# Descent of a hydrogen layer from a ceiling: margin comments

**The result under comment.** Hydrogen leaks steadily at floor level into a closed room of floor area $A$. It rises as a plume, spreads under the ceiling at height $H$ above the source, and forms a layer that deepens downwards. The lower boundary of this layer, the first front, stands at time $t$ at the height

$$h(t)=H\left[1+\frac{2}{3}\,\frac{c\,B^{1/3}H^{2/3}\,t}{A}\right]^{-3/2}$$

above the source. The plume carries the volume flow $Q(z)=c\,B^{1/3}z^{5/3}$ at height $z$, where $B$ is the buoyancy flux and $c$ a pure number.

**Conventions.** The height $z$ is measured upwards from the source. The clock starts, $t=0$, when plume gas first covers the ceiling, not when the leak begins. Concentrations $x$ are volume fractions of hydrogen. The leak delivers the volume flow $Q_s$, measured at room temperature and pressure.

**Premises.**

1. The gases are ideal, at one temperature and one pressure, and the flow conserves volume.
2. Walls and ceiling are tight. A gap at floor level lets out the volume that the leak adds. There is no other ventilation.
3. The plume is steady below the front and has uniform velocity $w$ and uniform concentration across its radius $b$. It draws in surrounding gas at its edge with the speed $\alpha w$, where $\alpha$ is a constant.
4. The source is a point with buoyancy flux but without volume flow or momentum flux of its own. Density differences count in the weight of the gas and are dropped in its inertia.
5. The plume's cross-section $a=\pi b^2$ is small compared with $A$.
6. Gas that reaches the ceiling spreads to the walls at once, without being thrown below the front. Outside the plume there is no mixing and no diffusion, and the front is horizontal.

## Comment 1, at "buoyancy flux"

*The gap: why one number $B$ describes the plume at every height below the front.*

Let $m_H$ be the mass of a hydrogen molecule and $m_a$ the mean molecular mass of air. At equal temperature and pressure, equal volumes contain equal numbers of molecules. A mixture with hydrogen fraction $x$ therefore has the density

$$\rho=\rho_a\left[x\,\frac{m_H}{m_a}+(1-x)\right],$$

and its reduced gravity relative to clean air is

$$g'=g\,\frac{\rho_a-\rho}{\rho_a}=g\,x\left(1-\frac{m_H}{m_a}\right).$$

The deficit is strictly proportional to $x$. Dilution spreads it over more gas and does not destroy it.

Below the front the surrounding air is clean, so the plume takes in no hydrogen on its way up. In a steady plume the hydrogen flow through each level is then the leak itself, $xQ=Q_s$. Multiplying $g'$ by $Q$ gives

$$B\equiv g'Q=g\left(1-\frac{m_H}{m_a}\right)Q_s,$$

which does not contain $z$. The same step yields the plume's concentration,

$$x(z)=\frac{Q_s}{Q(z)}.$$

Above the front the argument stops. There the surroundings contain hydrogen, and the density difference between plume and surroundings is no longer $g'$ taken against clean air. The law for $Q(z)$ may therefore be used up to the front and no further. Comment 4 shows that no more is needed.

## Comment 2, at "$c\,B^{1/3}z^{5/3}$"

*The gap: where the exponents and the number $c$ come from.*

Write $Q=\pi b^2w$ for the volume flow and $M=\pi b^2w^2$ for the momentum flux divided by $\rho_a$. Two balances on a slice of the plume are needed.

*Volume.* Gas enters through the edge, of circumference $2\pi b$, at the speed $\alpha w$. Since $M^{1/2}=\sqrt{\pi}\,b\,w$,

$$\frac{dQ}{dz}=2\pi b\,\alpha w=2\alpha\sqrt{\pi}\,M^{1/2}.$$

*Momentum.* The gas drawn in has no vertical velocity, by premise 5 (comment 7 gives the ratio of speeds). The buoyancy force on the slice, divided by $\rho_a$, is $\pi b^2g'$ per unit height. Because $\pi b^2=Q^2/M$ and $g'=B/Q$,

$$\frac{dM}{dz}=\frac{BQ}{M}.$$

Dividing the second equation by the first removes $z$:

$$M^{3/2}\,dM=\frac{B}{2\alpha\sqrt{\pi}}\,Q\,dQ .$$

Both $Q$ and $M$ vanish at the point source, so integration from there gives

$$\frac{2}{5}M^{5/2}=\frac{BQ^2}{4\alpha\sqrt{\pi}},\qquad M^{1/2}=\left(\frac{5B}{8\alpha\sqrt{\pi}}\right)^{1/5}Q^{2/5}.$$

Insert this into the volume balance:

$$Q^{-2/5}\,\frac{dQ}{dz}=2\alpha\sqrt{\pi}\left(\frac{5B}{8\alpha\sqrt{\pi}}\right)^{1/5}.$$

The division by $Q^{2/5}$ is allowed for $z>0$: a plume with $Q=0$ could not carry a buoyancy flux $B>0$. The left side is the derivative of $\frac{5}{3}Q^{3/5}$, and the right side is constant. Hence

$$Q^{3/5}=\frac{6}{5}\,\alpha\sqrt{\pi}\left(\frac{5B}{8\alpha\sqrt{\pi}}\right)^{1/5}z .$$

Raising both sides to the power $5/3$ and collecting factors gives

$$Q=c\,B^{1/3}z^{5/3},\qquad c=\frac{6\alpha}{5}\left(\frac{9\alpha}{10}\right)^{1/3}\pi^{2/3}.$$

The plume's shape follows as well. For this power law $dQ/dz=5Q/(3z)$, so the volume balance reads $M^{1/2}=5Q/(6\alpha\sqrt{\pi}\,z)$, and

$$b=\frac{Q}{\sqrt{\pi}\,M^{1/2}}=\frac{6\alpha}{5}\,z .$$

The plume is a cone with its tip at the source. This radius is used in comment 7.

## Comment 3, at "closed room"

*The gap: a leak adds gas, so how can the room be closed, and does the added volume push the front?*

Consider the part of the room above a fixed level $z$, with $0<z<H$. Its walls and ceiling are tight and its volume is fixed. Since the flow conserves volume, as much gas must leave through the level as enters through it. The plume carries $Q(z)$ upwards through the area $a$. The remaining area $A-a$ must carry the same volume flow downwards. With $U$ for the downward speed outside the plume,

$$(A-a)\,U(z)=Q(z).$$

The leak's own volume does not appear as a separate term. It enters at the floor, and an equal volume of air leaves through the gap at the floor. Seen from the clean air below the front, the account is the same. In a plume with total flow $Q(h)$, the amount $Q(h)-Q_s$ is air drawn in, and a further $Q_s$ of air leaves through the gap. The clean air thus shrinks at the total rate $Q(h)$.

The position of the gap matters for this argument. Were it in the ceiling, the gas above level $z$ would lose $Q_s$ through it, and the downward flow would be $Q(z)-Q_s$ instead.

## Comment 4, at "drives the first front"

*The gap: the plume keeps mixing inside the layer, so why does that mixing not enter the formula?*

The first front is the surface between clean air and gas that has been through the plume. Outside the plume nothing mixes, so this surface moves with the gas. Its speed is the speed of the gas at its own level:

$$\frac{dh}{dt}=-U(h)=-\frac{Q(h)}{A-a(h)}.$$

The right side contains the plume flow at the front, which has been built up entirely in clean air. Whatever the plume does above $h$ rearranges gas that is already in the layer. It moves no gas across the front.

It remains to show that gas which has entered the layer does not sink out of it. Gas crossing the level of the front in the plume has the concentration $Q_s/Q(h)$. Since $Q$ increases with height and $h\le H$,

$$\frac{Q_s}{Q(h)}\ \ge\ \frac{Q_s}{Q(H)}\equiv x_f .$$

All gas in the layer entered in this way, at the present or at an earlier position of the front, or at the ceiling at $t=0$. Each contribution has a concentration of at least $x_f$. A mixture cannot have a lower concentration than the leanest of its parts, so the whole layer satisfies $x\ge x_f>0$. By comment 1, all of it is lighter than clean air. Buoyancy therefore gives no part of the layer a reason to descend through the front, and premise 6 excludes that momentum carries it there.

## Comment 5, at the formula itself

*The gap: the integration, with its limits.*

By premise 5, replace $A-a$ by $A$ and insert the plume law:

$$\frac{dh}{dt}=-\frac{c\,B^{1/3}}{A}\,h^{5/3},\qquad h(0)=H .$$

Separate the variables and integrate from the start to time $t$:

$$\int_H^{h}\frac{dh'}{h'^{5/3}}=-\frac{c\,B^{1/3}}{A}\,t .$$

An antiderivative of $h'^{-5/3}$ is $-\frac{3}{2}h'^{-2/3}$. The left side is therefore $-\frac{3}{2}\left(h^{-2/3}-H^{-2/3}\right)$, and

$$h^{-2/3}=H^{-2/3}+\frac{2}{3}\,\frac{c\,B^{1/3}}{A}\,t .$$

Take out the factor $H^{-2/3}$ on the right:

$$h^{-2/3}=H^{-2/3}\left[1+\frac{2}{3}\,\frac{c\,B^{1/3}H^{2/3}t}{A}\right].$$

Raising both sides to the power $-3/2$ gives the stated result. The bracket is positive for $t\ge0$, so the power is defined and has one positive value.

A more compact form uses the time in which the plume's flow at the ceiling would fill the volume above the source:

$$T=\frac{AH}{Q(H)}=\frac{A}{c\,B^{1/3}H^{2/3}},\qquad \frac{h}{H}=\left(1+\frac{2t}{3T}\right)^{-3/2}.$$

Solved for the time at which the front reaches a chosen height $h$, it reads

$$t=\frac{3}{2}\,T\left[\left(\frac{H}{h}\right)^{2/3}-1\right].$$

**Early times.** At $t=0$ the front moves at the speed $Q(H)/A=H/T$. As it sinks, the plume below it becomes shorter and draws in less air, and the front slows in proportion to $h^{5/3}$. At $t=T$ the room is thus not full: there $h/H=(5/3)^{-3/2}$.

**Late times.** For $t\gg T$ the 1 in the bracket drops out and

$$h\to\left(\frac{3A}{2\,c\,B^{1/3}\,t}\right)^{3/2}.$$

The ceiling height has cancelled. Within the model the front approaches the source without reaching it at any finite time.

**Size of the leak.** Since $B\propto Q_s$, the time to a given height varies as $Q_s^{-1/3}$. A leak eight times as large halves the time.

## Comment 6, at "hydrogen layer"

*The gap: the formula gives a position, but how much hydrogen does the layer contain?*

*At the front.* The first gas to cover the ceiling had the concentration $x_f=Q_s/Q(H)$. This gas lies at the bottom of the layer and moves down with the front. Outside the plume it does not mix, so it keeps its concentration. A sensor beside the plume reads zero until the front passes and then jumps to

$$x_f=\frac{Q_s}{c\,B^{1/3}H^{5/3}} .$$

The height of the sensor determines when the jump comes. It has no influence on the size of the jump. Because $B\propto Q_s$, the jump grows as $Q_s^{2/3}$.

*On average.* The plume carries hydrogen through the front at the rate $Q_s$. With premise 5, the amount stored above the front at time $t$ is $Q_st$, in the volume $A(H-h)$. The mean concentration of the layer is

$$\bar x=\frac{Q_s\,t}{A\,(H-h)} .$$

To compare the two, set $s=h/H$ and write the elapsed time as an integral over the scaled height $u=z/H$:

$$\frac{t}{T}=\int_s^1u^{-5/3}\,du,\qquad \frac{\bar x}{x_f}=\frac{1}{1-s}\int_s^1u^{-5/3}\,du .$$

The ratio is the mean of $u^{-5/3}$ over the interval from $s$ to 1. The integrand exceeds 1 for $u<1$, so $\bar x>x_f$ for every $t>0$. The jump at the front thus underestimates the mean content of the layer above it.

## Comment 7, at "small cross-section" and "point source"

*The gap: how to check, for a given room, premise 5 and two parts of premise 4: the source without volume flow, and the density differences dropped in the inertia.*

**Cross-section.** Equality of the upward and downward flows, $aw=(A-a)U$, gives $U/w=a/(A-a)$. One small ratio therefore justifies two steps: replacing $A-a$ by $A$, and treating the surroundings of the plume as still. The effect of the first step on the time can be calculated. Keep the plume law, but retain $a=\pi(6\alpha z/5)^2$ in the front equation:

$$t_a=\int_h^H\frac{A-\pi(6\alpha z/5)^2}{c\,B^{1/3}z^{5/3}}\,dz .$$

The first term is the time of comment 5. The second contains $\int z^{1/3}dz=\frac{3}{4}z^{4/3}$ and shortens the time by

$$t-t_a=\frac{3\pi}{4}\left(\frac{6\alpha}{5}\right)^2\frac{H^{4/3}-h^{4/3}}{c\,B^{1/3}} .$$

The sign is as expected: the downward flow has less area at its disposal and must be faster.

**Point source.** The law $Q=c\,B^{1/3}z^{5/3}$ starts from zero, whereas the leak supplies $Q_s$. The two are equal at the height

$$z_s=\left(\frac{Q_s}{c\,B^{1/3}}\right)^{3/5}=H\,x_f^{3/5}.$$

Below $z_s$ the relation $x=Q_s/Q$ would give a concentration above 1, so the law cannot describe the plume there. The integral of comment 5 runs from $h$ to $H$ and uses the law in that interval, which requires $h\gg z_s$. In the same interval the relative density deficit $x(1-m_H/m_a)$ is largest at the lower end, $z=h$. Its value there tells whether it may be dropped in the inertia.

## Comment 8, at "for example": an epitaxy service room

A model service room has a floor area of 40 m² and a ceiling 3 m above the floor. A fitting at floor level, away from the walls, leaks 100 cm³/s of hydrogen. A sensor hangs beside the plume at a height of 1.5 m. When does the front reach it, and what does it then read?

The calculation uses $g=$ 9.81 m/s² and $m_H=$ 2.016 amu. The mean molecular mass of air is assumed to be 29 amu, and the entrainment constant is assumed to be $\alpha=$ 0.1. The results are therefore those of the model room.

| Step | Formula | Value |
|---|---|---|
| Plume coefficient | $c=\frac{6\alpha}{5}\left(\frac{9\alpha}{10}\right)^{1/3}\pi^{2/3}$ | 0.115 |
| Buoyancy flux | $B=g(1-m_H/m_a)Q_s$ | 9.13 × 10⁻⁴ m⁴/s³ |
| Plume flow at the ceiling | $Q(H)=c\,B^{1/3}H^{5/3}$ | 0.0698 m³/s |
| Filling time | $T=AH/Q(H)$ | 28.6 min |
| Arrival at the sensor | $t=\frac{3}{2}T\left[(H/h)^{2/3}-1\right]$ | 25.2 min |
| Jump of the reading | $x_f=Q_s/Q(H)$ | 0.143 % |
| Mean content of the layer at that time | $\bar x=Q_st/[A(H-h)]$ | 0.252 % |

**Checks of the premises.** At the ceiling the plume covers 1.02 % of the floor area. Retaining this area in the front equation shortens the arrival time by 7.91 s, less than one percent of it. The law for the plume flow fails below $z_s=$ 5.90 cm, which is less than a tenth of the sensor's height. At the sensor's height the relative density deficit in the plume is 0.423 %, and it is smaller at every level from there to the ceiling.

The front thus reaches the sensor 25.2 minutes after hydrogen first covers the ceiling, and the reading then jumps from zero to 0.143 %.

Time $t$ runs along the horizontal axis of the plot, which shows the front height $h$ for the leak of 100 cm³/s and for one eighth of it, with the floor area fixed at 40 m² and the ceiling height at 3 m. Both fronts slow down as they sink. They pass the sensor's height at 25.2 and 50.5 minutes, so the smaller leak takes twice as long.

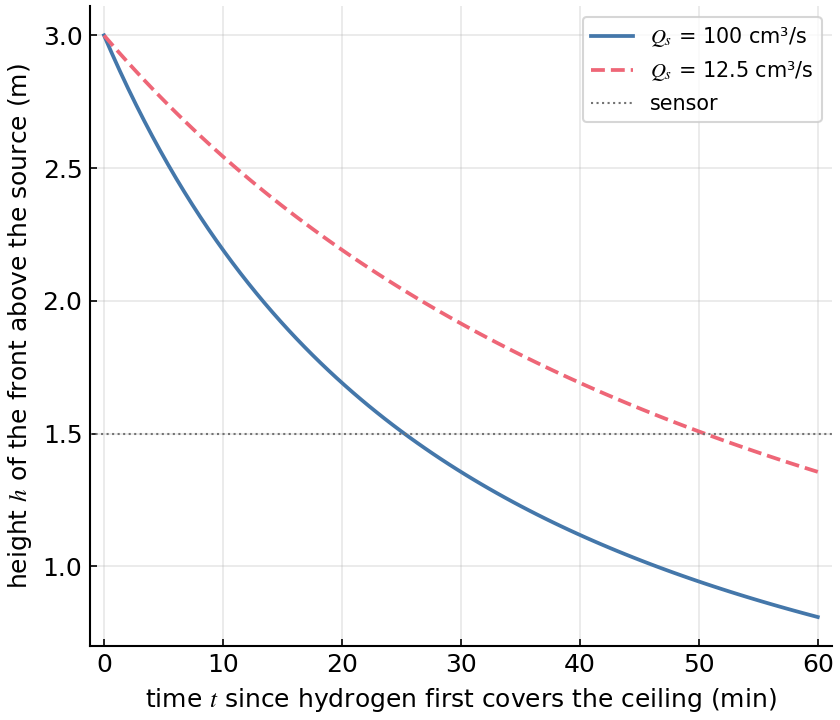

